# Why a tape held in its plane densifies more slowly

**Student:** A model alumina tape sits on a rigid sapphire support at 1500 °C. It can shrink in one direction instead of three. So it densifies at one third of the free rate, and there is nothing left to compute.

**Lecturer:** That assumes the thickness shrinks at its free rate. Let's test it on a model small enough to solve completely. Extension rates and tensile stresses count as positive. The temperature is constant, so there is no thermal strain. The tape is bonded, its top face is free of stress, and we look at a region where strain rate and stress are uniform.

Let the solid skeleton be six families of viscous struts along the axes of an icosahedron. With $\varphi=(1+\sqrt5)/2$, the unit vectors $\mathbf n_k$ are

$$
\frac{(0,1,\pm\varphi),\quad (1,\pm\varphi,0),\quad (\pm\varphi,0,1)}{\sqrt{1+\varphi^2}} .
$$

For a strain-rate tensor $D$, strut $k$ lengthens at the relative rate $\mathbf n_k\cdot D\mathbf n_k$. Its contribution to the stress is $\mathbf n_k\mathbf n_k^{T}$ times

$$
q_k=\eta\,\mathbf n_k\cdot D\mathbf n_k+t .
$$

Here $\eta>0$ is a viscosity and $t>0$ is the capillary pull that drives sintering. One more dashpot resists volume change and adds the stress $\zeta\,\mathrm{tr}D$ equally in all directions, with $\zeta\ge0$.

**Student:** Six struts is not small. Put three along $x$, $y$ and $z$.

**Lecturer:** Then the skeleton isn't isotropic. For a unit vector $\mathbf a$, three such struts give $\sum_k(\mathbf n_k\cdot\mathbf a)^4=1$ along an axis but $1/3$ along a body diagonal. For the six, expand the sum using $\varphi^2=\varphi+1$. The odd terms cancel, and

$$
\sum_k(\mathbf n_k\cdot\mathbf a)^4=\tfrac65|\mathbf a|^4
$$

for every vector $\mathbf a$. This fixes the fourth-order tensor of the struts:

$$
\sum_k n_in_jn_ln_m=\tfrac25(\delta_{ij}\delta_{lm}+\delta_{il}\delta_{jm}+\delta_{im}\delta_{jl}).
$$

**Student:** Could five do it, if I chose them cleverly?

**Lecturer:** No, not with equal $\eta$ and an isotropic strut tensor. That tensor is symmetric in all its indices, so it must be a positive multiple of the one above. It then resists every nonzero $D$, because $(\mathrm{tr}D)^2+2\,\mathrm{tr}D^2>0$. But $D$ has six independent components. Five conditions $\mathbf n_k\cdot D\mathbf n_k=0$ leave some nonzero $D$ that no strut resists. Six is the minimum.

## Solving both cases

**Lecturer:** Setting $l=m$ and summing gives $\sum_k\mathbf n_k\mathbf n_k^T=2I$. For a diagonal $D$ the shear stresses vanish, and the normal stresses are

$$
\sigma_i=2t+\tfrac{2\eta}{5}\left(\mathrm{tr}D+2D_i\right)+\zeta\,\mathrm{tr}D .
$$

Do the free tape first.

**Student:** No stress, and all three rates equal $e_f$. So $0=2t+(2\eta+3\zeta)e_f$, and

$$
e_f=-\frac{2t}{2\eta+3\zeta}.
$$

**Lecturer:** Now the held tape: $D_x=D_y=0$ and $\sigma_z=0$.

**Student:** Then $0=2t+(6\eta/5+\zeta)e_z$, which gives

$$
e_z=-\frac{10t}{6\eta+5\zeta},\qquad
\frac{e_z}{e_f}=\frac{5(2\eta+3\zeta)}{6\eta+5\zeta}.
$$

With $\zeta=0$ that is $5/3$. The thickness shrinks *faster* than in the free tape? You said the constraint slows it down.

**Lecturer:** It slows densification. Conservation of mass gives $\dot\rho/\rho=-\mathrm{tr}D$, which is $-3e_f$ for the free tape and $-e_z$ for the held one. Their ratio is

$$
r=\frac{e_z}{3e_f}=1-\frac{8\eta}{3(6\eta+5\zeta)}<1 .
$$

With $\zeta=0$ it is $5/9$: slower than free, but faster than your one third.

## Comparing with the general statement

**Student:** That's a result about struts. Why should a tape made of grains and pores care?

**Lecturer:** Take any linearly viscous isotropic body with uniaxial viscosity $E>0$ and viscous Poisson ratio $\nu$, where $-1<\nu<1/2$. Its law is

$$
D_i=e_f+\frac{\sigma_i-\nu(\sigma_j+\sigma_k)}{E}.
$$

Zero in-plane rate with $\sigma_z=0$ requires the in-plane stress

$$
\sigma=-\frac{E e_f}{1-\nu}.
$$

This is tensile, since $e_f<0$. Put it into the thickness equation:

$$
e_z=e_f-\frac{2\nu\sigma}{E}=\frac{1+\nu}{1-\nu}\,e_f,\qquad
r=\frac{1+\nu}{3(1-\nu)} .
$$

**Student:** So my one third is the case $\nu=0$. For positive $\nu$, the in-plane tension makes the tape thin faster. But does your strut model agree, or does it merely resemble this?

**Lecturer:** Find its $\nu$ from a separate experiment. Switch off $t$, pull along $z$, and leave the sides free. With $D_x=D_y=-\nu D_z$, the condition $\sigma_x=0$ gives

$$
\nu=\frac{2\eta+5\zeta}{8\eta+10\zeta}.
$$

Insert that into $(1+\nu)/(1-\nu)$.

**Student:** The numerator becomes $10\eta+15\zeta$ and the denominator $6\eta+5\zeta$. It's the same ratio as before, with no approximation.

**Lecturer:** And $\zeta$ sweeps $\nu$ from $1/4$ towards $1/2$, so $r$ rises from $5/9$ towards 1.

$\nu$ runs from 0 to 1/2 in the plot, which shows the thickness strain rate and the densification rate of the held tape, each divided by its value in a free tape with the same $e_f$. Both ratios rise with $\nu$, but between these limits they stay on opposite sides of 1: the held tape thins faster and densifies more slowly. The strut model covers the part from the vertical line at $\nu=1/4$ towards 1/2.

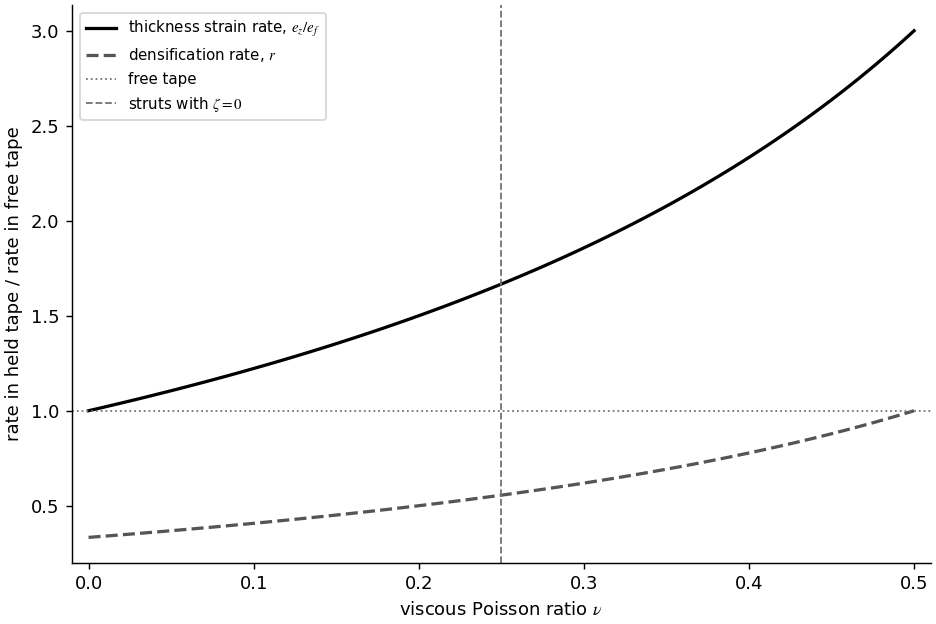

## Numbers

**Student:** I'd still like to see it for a tape.

**Lecturer:** Take a thickness of 100 µm. For the model at this temperature, assume $\eta=$ 5 GPa s, $\zeta=$ 1 GPa s and $t=$ 0.5 MPa. The rates below belong to the model, not to measured alumina.

| Quantity | Free tape | Held tape |
|---|---:|---:|
| In-plane strain rate (1/s) | −7.69 × 10⁻⁵ | 0 |
| Thickness strain rate (1/s) | −7.69 × 10⁻⁵ | −1.43 × 10⁻⁴ |
| Densification rate $\dot\rho/\rho$ (1/s) | 2.31 × 10⁻⁴ | 1.43 × 10⁻⁴ |
| Rate of thickness loss (nm/s) | 7.69 | 14.3 |
| In-plane stress (MPa) | 0 | 0.571 |

The pull test gives $\nu=$ 0.300. The general formulas then predict a thickness ratio of 1.86 and a densification ratio of 0.619. Dividing the table entries gives 1.86 and 0.619.

**Student:** Then I can multiply the whole free sintering time by $1/r$ to get the held one.

**Lecturer:** That takes two more assumptions. We compared two tapes at one density, with the same isotropic structure and therefore the same $\eta$, $\zeta$ and $t$. Assume first that the two tapes match in this way at every density from $\rho_1$ to $\rho_2$. With $f(\rho)$ the free value of $\dot\rho$ at density $\rho$, the held time from $\rho_1$ to $\rho_2$ is then

$$
\int_{\rho_1}^{\rho_2}\frac{d\rho}{r(\rho)\,f(\rho)} .
$$

The second assumption is a constant $r$, which comes out of the integral and gives your factor. If $\nu$ depends on density, so does $r$, and it has to stay inside.

**Student:** So a gauge that watches the top face sink would mislead me. In the table the held tape loses thickness faster while it densifies more slowly.

**Lecturer:** Unless you convert the reading properly. For the held tape, the relative rate of thickness loss *is* the densification rate. For the free tape, you must multiply it by three.